# Fox–Flory depression of the glass transition in a chain-scission resist

## Problem

A model electron-beam resist of the poly(methyl methacrylate) (PMMA) type consists of linear chains. The beam cuts some of their backbones. All material parameters below are assumed values of this model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| number-average molar mass before exposure | $M_0$ | 100 kg/mol | given |
| area dose | $Q$ | 2 C/m² | given |
| bake temperature | $T_b$ | 360 K | given |
| mass density | $\rho$ | 1.2 g/cm³ | assumed |
| glass transition temperature of infinitely long chains | $T_{g,\infty}$ | 390 K | assumed |
| free-volume fraction at the glass transition | $f_g$ | 0.025 | assumed |
| free-volume expansion coefficient | $\alpha_f$ | 0.0005 K⁻¹ | assumed |
| excess free volume per chain end | $v_e$ | 0.03 nm³ | assumed |
| energy deposited per electron and unit depth | $S$ | 1 eV/nm | assumed |
| scissions per deposited energy | $G_s$ | 0.015 eV⁻¹ | assumed |

Find

- (a) the Fox–Flory constant $K$ and the glass transition temperature $T_{g,0}$ before exposure;
- (b) the number-average molar mass $M_1$ and the glass transition temperature $T_{g,1}$ after the dose $Q$;
- (c) the dose $Q_b$ that lowers the glass transition temperature to $T_b$.

**Premises and conventions.** Let $m$ be the mass of a piece of resist and $V_0=m/\rho$ its reference volume, with $\rho$ held constant. Free-volume fractions and scission densities refer to $V_0$.

1. Without the contribution of chain ends, the free volume of the liquid is $V_0[f_g+\alpha_f(T-T_{g,\infty})]$ at all temperatures used here. Thus $\alpha_f$ is the temperature derivative of the free-volume fraction.
2. Each chain end adds the same volume $v_e$, whatever the temperature, the chain length and the origin of the end.
3. The glass transition occurs where the total free volume equals $f_gV_0$.
4. Each scission turns one linear chain into two. No mass is lost and no cross-links form.
5. Every incident electron deposits the energy $S$ per unit depth, and the dose is laterally uniform.

## Results

For linear chains of number-average molar mass $M_n$,

$$T_g=T_{g,\infty}-\frac{K}{M_n},\qquad K=\frac{2\rho N_A v_e}{\alpha_f}. \tag{1}$$

With the elementary charge $e>0$, a dose $Q$ produces the scission density $n_s$ and changes the molar mass and the glass transition temperature according to

$$n_s=\frac{G_sSQ}{e},\qquad \frac1{M_1}=\frac1{M_0}+\frac{n_s}{\rho N_A},\qquad T_{g,1}=T_{g,0}-\frac{2v_en_s}{\alpha_f}. \tag{2}$$

The model resist has these values:

| Part | Result |
|---|---|
| (a) | $K$ = 86.7 K kg/mol, $T_{g,0}$ = 389.1 K |
| (b) | $M_1$ = 3.72 kg/mol, $T_{g,1}$ = 366.7 K |
| (c) | $Q_b$ = 2.59 C/m² |

## Solution

### Derivation of the Fox–Flory relation

Let the piece of resist contain $N_i$ chains of molar mass $M_i$, and let $N=\sum_i N_i$. Since $M_n=\sum_i N_iM_i/N$, the mass is

$$m=\frac{1}{N_A}\sum_i N_iM_i=\frac{N M_n}{N_A}.$$

Hence the number of chains per reference volume is

$$\frac{N}{V_0}=\frac{\rho N_A}{M_n}.$$

This step holds for any distribution of chain lengths, because the distribution enters through $M_n$ alone. Each linear chain has two ends, so the ends contribute the free-volume fraction $2\rho N_Av_e/M_n$. The total fraction is

$$f(T)=f_g+\alpha_f\,(T-T_{g,\infty})+\frac{2\rho N_Av_e}{M_n}.$$

At $T=T_g$ premise 3 demands $f=f_g$. The constant $f_g$ cancels, which leaves

$$\alpha_f\,(T_g-T_{g,\infty})=-\frac{2\rho N_Av_e}{M_n}.$$

Division by $\alpha_f$ gives equation (1). The ends supply free volume that longer chains would have to gain by heating, so the liquid reaches the critical free volume at a lower temperature.

### Derivation of the effect of scission

The number of incident electrons per area is $Q/e$. Each deposits $S$ per unit depth, so the deposited energy per volume is $SQ/e$. Multiplication by $G_s$ gives the scission density $n_s=G_sSQ/e$.

Each scission adds one chain. The number of chains per volume therefore rises from $\rho N_A/M_0$ to

$$\frac{\rho N_A}{M_1}=\frac{\rho N_A}{M_0}+n_s,$$

and division by $\rho N_A$ gives the second part of equation (2). Insertion into equation (1) yields

$$T_{g,0}-T_{g,1}=K\left(\frac1{M_1}-\frac1{M_0}\right)=\frac{K n_s}{\rho N_A}=\frac{2v_en_s}{\alpha_f}.$$

The initial molar mass has dropped out: at a fixed scission density, the shift is the same for every $M_0$.

### (a) Before exposure

Intermediate values are carried unrounded. The product of density and Avogadro constant is

$$\rho N_A=0.723\ \mathrm{kg\,mol^{-1}\,nm^{-3}}.$$

Equation (1) then gives

$$K=\frac{2\,(0.723\ \mathrm{kg\,mol^{-1}\,nm^{-3}})(0.03\ \mathrm{nm^3})}{0.0005\ \mathrm{K^{-1}}}=86.7\ \mathrm{K\,kg\,mol^{-1}}.$$

The depression before exposure is

$$\frac{K}{M_0}=\frac{86.7\ \mathrm{K\,kg\,mol^{-1}}}{100\ \mathrm{kg\,mol^{-1}}}=0.867\ \mathrm{K},$$

so $T_{g,0}$ = 390 K − 0.867 K = 389.1 K.

### (b) After exposure

The dose corresponds to $Q/e$ = 12.5 electrons per nm². The scission density is

$$n_s=(0.015\ \mathrm{eV^{-1}})(1\ \mathrm{eV\,nm^{-1}})(12.5\ \mathrm{nm^{-2}})=0.187\ \mathrm{nm^{-3}}.$$

Each original chain is cut on average $n_sM_0/(\rho N_A)$ = 25.9 times and thus becomes 26.9 chains on average. The molar mass falls to

$$M_1=\frac{M_0}{1+n_sM_0/(\rho N_A)}=\frac{100\ \mathrm{kg\,mol^{-1}}}{26.9}=3.72\ \mathrm{kg\,mol^{-1}}.$$

The shift caused by exposure is

$$T_{g,0}-T_{g,1}=\frac{2\,(0.03\ \mathrm{nm^3})(0.187\ \mathrm{nm^{-3}})}{0.0005\ \mathrm{K^{-1}}}=22.5\ \mathrm{K}.$$

Therefore $T_{g,1}$ = 389.1 K − 22.5 K = 366.7 K.

### (c) Dose for a transition at the bake temperature

Setting $T_{g,1}=T_b$ in equation (2) and solving for the dose gives

$$Q_b=\frac{e\,\alpha_f\,(T_{g,0}-T_b)}{2v_eG_sS}.$$

The shift is proportional to the dose. With the result of part (b),

$$Q_b=Q\,\frac{T_{g,0}-T_b}{T_{g,0}-T_{g,1}}=(2\ \mathrm{C\,m^{-2}})\,\frac{29.1\ \mathrm{K}}{22.5\ \mathrm{K}}=2.59\ \mathrm{C\,m^{-2}}.$$

At $T_b$ the unexposed resist is below its glass transition. Resist that received less than $Q_b$ is also below its transition, while resist that received more is above it.

Setting $T_{g,1}=T_b$ in equation (2) means finding where the falling line of $T_{g,1}$ against $Q$ meets the bake temperature, which for $M_0$ = 100 kg/mol happens at $Q_b$ = 2.59 C/m². A second line shows a resist with $M_0$ = 10 kg/mol, all other parameters being those of the table. The two lines are parallel, but the shorter chains start from a lower glass transition temperature and reach $T_b$ at a smaller dose.

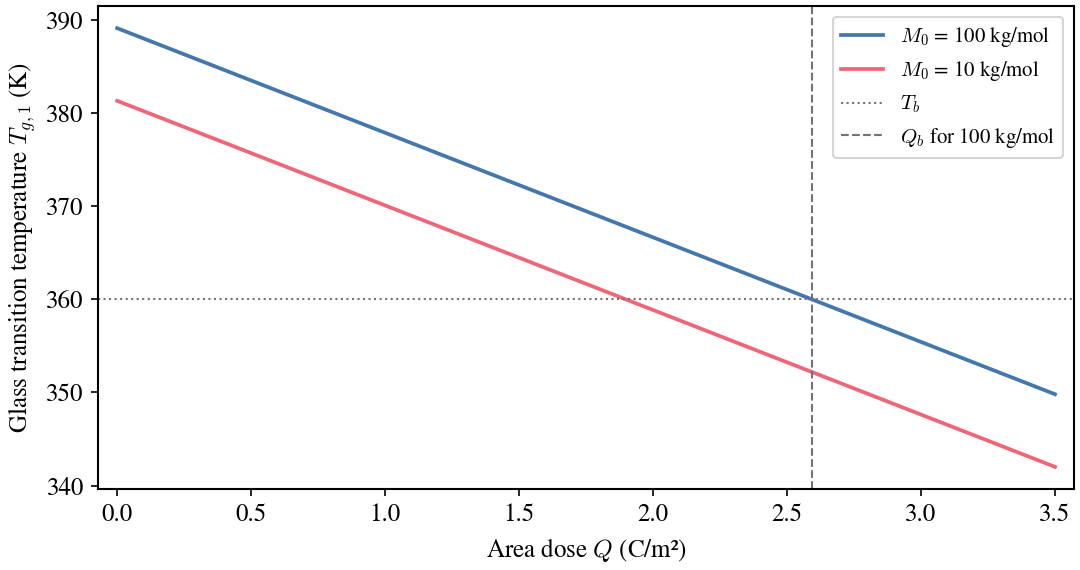

### Free-volume balance

At $T_{g,1}$ the chain ends contribute the fraction 0.0117, and the remaining part $f_g+\alpha_f(T_{g,1}-T_{g,\infty})$ is 0.0133. Their sum is $f_g$ = 0.025, as premise 3 requires. At the lowest temperature used, $T_b$, the part without chain ends is 0.0100. It is positive, so the linear law of premise 1 assigns no negative free volume in this problem.